# Half-power limit for microwave absorption in a conducting sheet

**Result.** A free-standing, electrically thin sheet of sheet resistance $R_s$, hit from one side by a plane wave at normal incidence, absorbs the power fraction

$$A=\frac{4x}{(2+x)^2},\qquad x=\frac{Z_0}{R_s},\qquad Z_0=\mu_0c .$$

Its maximum is $A=\tfrac12$, reached at $R_s=Z_0/2=$ 188.4 Ω per square.

## 1. Premises and conventions

- Vacuum on both sides; one incident wave, travelling along $+z$, with no wave returning from $z\to+\infty$.
- Film: laterally unbounded, nonmagnetic, thickness $d$, uniform real conductivity $\sigma$ and real relative permittivity $\varepsilon$. Then $R_s=1/(\sigma d)$.
- Support behind the film: lossless, nonmagnetic, thickness $d_s$, real relative permittivity $\varepsilon_s$.
- Time factor $e^{-i\omega t}$, peak amplitudes, $k=\omega/c$. Fields $E$ along $\hat x$ and $H$ along $\hat y$.
- Incident amplitude $E_0$, real. Scaled fields: $e=E/E_0$ and $h=Z_0H/E_0$.
- "Electrically thin" means the limit $kd\to0$, $\varepsilon kd\to0$, $kd_s\to0$, $\varepsilon_skd_s\to0$ at fixed $R_s$.

## 2. From a film to a sheet

For fields that depend on $z$ alone, Faraday's and Ampère's laws read

$$\frac{dE}{dz}=i\omega\mu_0H,\qquad -\frac{dH}{dz}=(\sigma-i\omega\varepsilon_0\varepsilon)E .$$

With $\omega\mu_0=kZ_0$ and $\omega\varepsilon_0=k/Z_0$ these become

$$\frac{de}{dz}=ik\,h,\qquad \frac{dh}{dz}=-(Z_0\sigma-ik\varepsilon)\,e. \tag{1}$$

The coefficients are constant in the film, so the fields at its two faces are linked by a matrix exponential. Since $Z_0\sigma d=Z_0/R_s=x$,

$$\begin{pmatrix}e\\h\end{pmatrix}_{z=d}=\exp\begin{pmatrix}0&ikd\\-x+i\varepsilon kd&0\end{pmatrix}\begin{pmatrix}e\\h\end{pmatrix}_{z=0}. \tag{2}$$

In the thin limit the exponent tends to a matrix whose square is zero. Its exponential series stops after the linear term:

$$\exp\begin{pmatrix}0&0\\-x&0\end{pmatrix}=\begin{pmatrix}1&0\\-x&1\end{pmatrix}. \tag{3}$$

For the support, the same equations with $\sigma=0$ give an exponent with entries $ikd_s$ and $i\varepsilon_skd_s$. Both vanish in the limit, so the support's matrix tends to the identity. The supported film then obeys the conditions of a free-standing sheet:

$$e_{\rm left}=e_{\rm right}=e,\qquad h_{\rm left}-h_{\rm right}=x\,e. \tag{4}$$

The first condition is continuity of the electric field. The second is the jump of $H$ caused by the sheet current $K=E/R_s$.

## 3. Amplitudes

Put the sheet at $z=0$. In vacuum, $h=e$ for a wave along $+z$ and $h=-e$ for a wave along $-z$. With reflection amplitude $r$ and transmission amplitude $t$, both defined for the electric field,

$$e_{\rm left}=1+r,\quad h_{\rm left}=1-r,\quad e_{\rm right}=h_{\rm right}=t .$$

Insert these in (4):

$$1+r=t,\qquad 1-r-t=xt .$$

The first equation gives $r=t-1$. The second becomes $2-2t=xt$. Hence

$$t=\frac{2}{2+x},\qquad r=-\frac{x}{2+x}. \tag{5}$$

## 4. Absorbed fraction

The time-averaged flux along $+z$ is

$$S=\tfrac12\mathrm{Re}(EH^*)=S_0\,\mathrm{Re}(eh^*),\qquad S_0=\frac{E_0^2}{2Z_0},$$

where $S_0$ is the incident flux. On the left,

$$\mathrm{Re}\big[(1+r)(1-r^*)\big]=1-|r|^2,$$

because $r-r^*$ is imaginary. On the right the scaled flux is $|t|^2$. The difference is absorbed:

$$A=1-r^2-t^2=\frac{(2+x)^2-x^2-4}{(2+x)^2}=\frac{4x}{(2+x)^2}. \tag{6}$$

**Check by Joule heat.** The sheet dissipates $\tfrac12\mathrm{Re}(EK^*)=t^2E_0^2/(2R_s)$ per area. Division by $S_0$ gives $xt^2=4x/(2+x)^2$, the same result.

## 5. The maximum

Subtract (6) from one half:

$$\frac12-A=\frac{(2+x)^2-8x}{2(2+x)^2}=\frac{(x-2)^2}{2(x+2)^2}\ \ge 0. \tag{7}$$

Equality requires $x=2$, that is, $R_s=Z_0/2$. This is the global maximum over all $x>0$. There $r=-\tfrac12$ and $t=\tfrac12$: one quarter of the power is reflected, one quarter is transmitted and one half is absorbed.

## 6. Where the factor one half comes from

Split the one-sided wave into two pairs of waves that arrive from both sides:

- **Even pair:** amplitudes $E_0/2$ and $E_0/2$.
- **Odd pair:** amplitudes $E_0/2$ and $-E_0/2$.

Their sum is $E_0$ from the left and zero from the right. Each pair carries half of the incident power, since $(\tfrac12)^2+(\tfrac12)^2=\tfrac12$.

In the odd pair the two fields cancel at the sheet. No current flows, and nothing is absorbed. In the even pair each outgoing amplitude is $(r+t)E_0/2$.

For the one-sided wave, use the identity

$$|r|^2+|t|^2=\tfrac12|t+r|^2+\tfrac12|t-r|^2 .$$

Continuity of $e$ gives $t-r=1$. Therefore

$$A=\tfrac12\left(1-|t+r|^2\right)\le\tfrac12. \tag{8}$$

The bound used continuity of the electric field and the power balance, but not a real sheet response. Replace $x$ by a complex scaled admittance $y=a+ib$ with $a>0$. Then $t+r=(2-y)/(2+y)$, and (8) gives

$$A=\frac{4a}{(2+a)^2+b^2}.$$

At fixed $a$, a reactive part $b\neq0$ lowers the absorption.

## 7. Width of the maximum

Write $x/2=e^{u}$, so that $u=\ln\big[(Z_0/2)/R_s\big]$. Then

$$A=\frac{2e^u}{(1+e^u)^2}=\frac{2}{(e^{u/2}+e^{-u/2})^2}=\frac{1}{2\cosh^2(u/2)}. \tag{9}$$

This is even in $u$. Two sheets with $R_sR_s'=Z_0^2/4$ absorb equally. By (5), replacing $x$ with $4/x$ exchanges $r^2$ and $t^2$: the sheet with the lower resistance reflects what the other transmits.

The absorbed, reflected and transmitted shares of the incident power are compared in the figure as functions of $R_s$, for a free-standing sheet in the thin limit at normal incidence. On the logarithmic axis the absorption is symmetric about its maximum at $R_s=Z_0/2$, where the other two curves cross at one quarter. Towards lower resistance reflection takes over, towards higher resistance transmission.

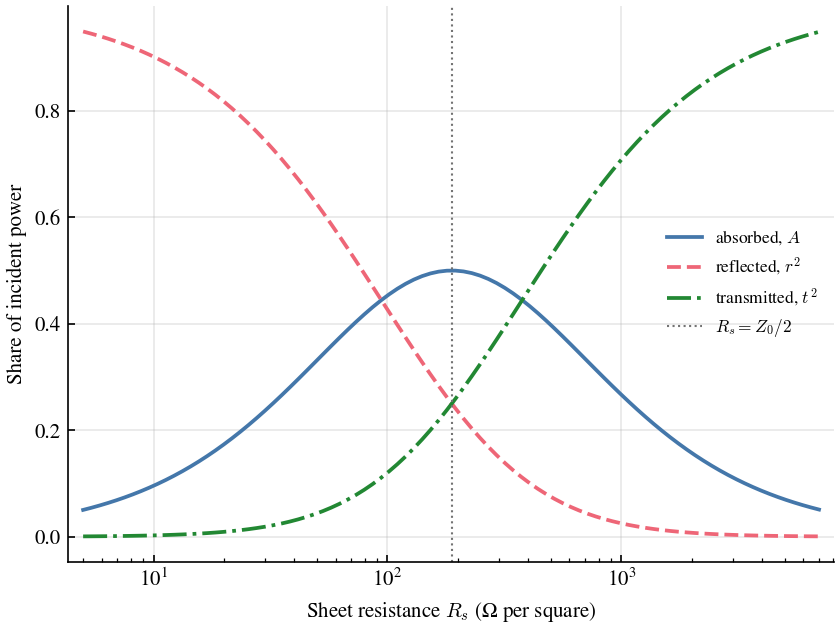

The absorption is at least a fraction $\eta$ of its maximum, with $0<\eta\le1$, when $\cosh^2(u/2)\le1/\eta$. Equivalently,

$$\frac{Z_0}{2g}\le R_s\le\frac{gZ_0}{2},\qquad g=\exp\!\left[2\,\mathrm{arcosh}\frac1{\sqrt\eta}\right]. \tag{10}$$

## 8. Illustration: doped polysilicon film on a thin support

**Model data.** The film has $R_s=$ 188 Ω per square. The frequency is 5.8 GHz and the incident flux is 1 W/cm². Assumed parameters are:

| Layer | Thickness | Relative permittivity |
|---|---|---|
| Doped polysilicon film | 200 nm | 12 |
| Lossless support | 50 µm | 2 |

The wave arrives from the film side.

**Sheet formula.** The ratio is $x=$ 2.004. Equations (5) and (6) give:

| Share of incident power | Value |
|---|---|
| Reflected, $r^2$ | 0.250 |
| Transmitted, $t^2$ | 0.250 |
| Absorbed, $A$ | 0.500 |

The absorbed power per area is 0.500 W/cm². By (7), $A$ lies below one half by 4.7 × 10⁻⁷.

**Check of the thin limit.** Keep both thicknesses finite. For each layer write the exponent as

$$\begin{pmatrix}0&p\\q&0\end{pmatrix},\qquad w=\sqrt{pq}.$$

Its square is $w^2$ times the identity, so the even and odd terms of the exponential series sum to

$$\exp\begin{pmatrix}0&p\\q&0\end{pmatrix}=\begin{pmatrix}\cosh w&p\,\dfrac{\sinh w}{w}\\ q\,\dfrac{\sinh w}{w}&\cosh w\end{pmatrix}.$$

The film has $p=ikd$ and $q=-x+i\varepsilon kd$. The support has $p=ikd_s$ and $q=i\varepsilon_skd_s$. Let $M$ be the support matrix times the film matrix. Each exponent has zero trace, so $\det M=1$. With $t$ now taken at the rear face of the support, the face conditions are

$$M\begin{pmatrix}1+r\\1-r\end{pmatrix}=\begin{pmatrix}t\\t\end{pmatrix}.$$

Equating the two rows gives $r$; substitution and $\det M=1$ give $t$:

$$r=\frac{M_{21}+M_{22}-M_{11}-M_{12}}{D},\quad t=\frac2D,\quad D=M_{11}-M_{12}-M_{21}+M_{22}.$$

The absorbed fraction $1-|r|^2-|t|^2$ of this finite stack differs from the sheet value by 1.1 × 10⁻⁵. For the assumed stack, the thin-sheet formula therefore holds to better than one part in a thousand.

**Tolerance.** For $\eta=$ 0.9, equation (10) gives $g=$ 1.92. The model film absorbs at least this fraction of the half-power maximum for sheet resistances from 97.9 to 363 Ω per square. The given film lies inside this interval and absorbs 50.0 % of the incident microwave power.